# Sheet conductance of a straight Fermi arc

**Question.** A surface carries one straight Fermi arc of length $K$ in momentum space (wavenumber units). What sheet conductance $G$ does the arc add along $x$, the direction of its velocity?

**Conventions and premises**

- The elementary charge is $e>0$, so an electron has charge $-e$. The field $\mathcal E$ is uniform, static and along $x$.
- The arc is nondegenerate: there is one state per wavevector, with no factor 2 for spin.
- The arc runs along $k_y$ from $0$ to $K$. Its energy, measured from the chemical potential, is $\varepsilon=\hbar v k_x$ with constant $v>0$. This form holds over the whole energy range in which $-\partial f_0/\partial\varepsilon$ contributes, where $f_0$ is the Fermi function.
- Collisions return the occupation $f$ to $f_0$ at the rate $1/\tau$. The transport mean free path is $\lambda_s=v\tau$.
- $G$ is the field-induced arc current per unit width, divided by $\mathcal E$, to first order in $\mathcal E$. Currents in states outside the arc are not included.

**Setting.** A model TaAs surface has $K=$ 1 nm⁻¹ and an assumed mean free path $\lambda_s=$ 50 nm. The conductances below belong to this model.

## Wrong attempt: the arc treated as a closed pocket

> **This attempt is wrong.** Its answer must not be used.
>
> 1. The Fermi line has length $K$. Bend it into a circle of circumference $K$, so that $k_F=K/(2\pi)$.
> 2. The circle encloses the area
> $$A=\pi k_F^2=\frac{K^2}{4\pi}.$$
> 3. With one state per wavevector, the sheet density of carriers is
> $$n=\frac{A}{(2\pi)^2}=\frac{K^2}{16\pi^3}.$$
> 4. The Drude formula with $m=\hbar k_F/v$ gives
> $$G_{\text{wrong}}=\frac{ne^2\tau}{m}=\frac{ne^2\lambda_s}{\hbar k_F}=\frac{e^2}{h}\,\frac{K\lambda_s}{4\pi}.$$
>
> In the setting this is 1.54 × 10⁻⁴ S. **Wrong answer.**

## The symptom

Turn the field from $x$ to $y$. Nothing in the wrong attempt changes, because a circle has no preferred direction. It therefore predicts the same conductance, 1.54 × 10⁻⁴ S, along $y$.

The arc cannot supply that current. Its energy does not depend on $k_y$, so

$$v_y=\frac{1}{\hbar}\frac{\partial\varepsilon}{\partial k_y}=0$$

for every arc state. Whatever the occupation, the arc current along $y$ is zero, and so is $G_{yy}$.

Velocity does not reveal the slip: at fixed $\lambda_s$, the wrong answer is also independent of $v$.

## The faulty line

The fault enters at step 1 and becomes explicit in step 2, $A=K^2/(4\pi)$. An open arc has two ends and encloses no area. The density in step 3 therefore counts the states inside a pocket that does not exist. Bending the line also turns the velocities, which on the straight arc all point along $x$.

The quantity to use is the length of the open line, with the velocity that belongs to each of its elements.

## Mended derivation

**Step 1: change in occupation.** The force on an electron is $-e\mathcal E$. In the steady state the Boltzmann equation reads

$$-\frac{e\mathcal E}{\hbar}\frac{\partial f}{\partial k_x}=-\frac{f-f_0}{\tau}.$$

To first order in $\mathcal E$, replace $f$ by $f_0$ on the left. Since $\partial f_0/\partial k_x=\hbar v\,\partial f_0/\partial\varepsilon$,

$$\delta f=f-f_0=e\mathcal E\,v\tau\,\frac{\partial f_0}{\partial\varepsilon}.$$

**Step 2: current.** Each electron contributes $-ev$, and the density of states in the wavevector plane is $1/(2\pi)^2$:

$$\delta j=-e\int\frac{dk_x\,dk_y}{(2\pi)^2}\,v\,\delta f
=e^2\mathcal E\,v^2\tau\int\frac{dk_x\,dk_y}{(2\pi)^2}\left(-\frac{\partial f_0}{\partial\varepsilon}\right).$$

**Step 3: the two integrals.** The integral along the arc gives its length,

$$\int_0^K dk_y=K.$$

Across the arc, $dk_x=d\varepsilon/(\hbar v)$, so

$$\int dk_x\left(-\frac{\partial f_0}{\partial\varepsilon}\right)=\frac{1}{\hbar v}.$$

The temperature has dropped out under the stated premises.

**Step 4: result.** One factor of $v$ cancels, and the other combines with $\tau$ to form $\lambda_s$. With $h=2\pi\hbar$,

$$\boxed{G=\frac{\delta j}{\mathcal E}=\frac{e^2K\lambda_s}{4\pi^2\hbar}=\frac{e^2}{h}\,\frac{K\lambda_s}{2\pi}}$$

per surface. At fixed $\lambda_s$ the arc velocity does not appear. At fixed $\tau$, by contrast, $\lambda_s=v\tau$ makes $G$ proportional to $v$.

## What the relaxation time describes

The field changes the number of electrons on the arc, per unit area, by

$$\delta n=\int\frac{dk_x\,dk_y}{(2\pi)^2}\,\delta f=-\frac{e\mathcal E\tau K}{4\pi^2\hbar}.$$

Scattering from one arc state to another conserves this number, so it cannot make $\delta n$ decay. The time $\tau$ must therefore describe exchange with states outside the arc.

The same expression checks the result. All arc electrons have velocity $v$, so $\delta j=-ev\,\delta n$, which reproduces the boxed formula.

## Size of the error

The ratio of the two formulas is

$$\frac{G_{\text{wrong}}}{G}=\frac{1/(4\pi)}{1/(2\pi)}=\frac12.$$

The factor comes from the directions of the velocities. Consider a Fermi line in the zero-temperature limit, with the same $\lambda_s$ everywhere and velocity at angle $\varphi$ to $x$. An element $d\ell$ contributes

$$dG_{xx}=\frac{e^2}{h}\,\frac{\lambda_s}{2\pi}\cos^2\varphi\,d\ell.$$

On the straight arc $\cos^2\varphi=1$ throughout, and the integral over the line is $K$. Around the circle $\cos^2\varphi$ averages to $1/2$, and the integral is $K/2$. The missing half appears as the false conductance along $y$.

The angle $\theta$ between the field and $x$ is varied in the plot of the conductance along the field, with $K=$ 1 nm⁻¹ and $\lambda_s=$ 50 nm held fixed. For the straight arc it is $G\cos^2\theta$, since the field component along $x$ and the projection of the current onto the field each bring a factor $\cos\theta$. This curve falls to zero when the field points along $y$, whereas the wrong closed pocket gives the same value, $G/2$, in every direction.

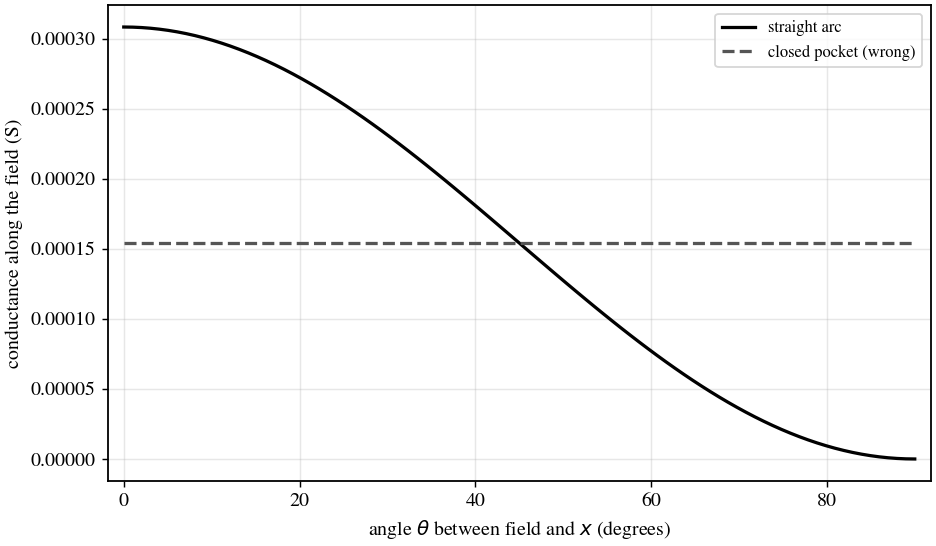

For the model surface:

| Quantity | Straight arc | Closed pocket (wrong) |
|---|---:|---:|
| Conductance along $x$ (S) | 3.08 × 10⁻⁴ | 1.54 × 10⁻⁴ |
| Conductance along $y$ (S) | 0 | 1.54 × 10⁻⁴ |
| Resistance per square along $x$ (Ω) | 3240 | 6490 |

The slip lowers the conductance along the current by 1.54 × 10⁻⁴ S, half of the correct value. It raises the resistance per square by 3240 Ω, which doubles it.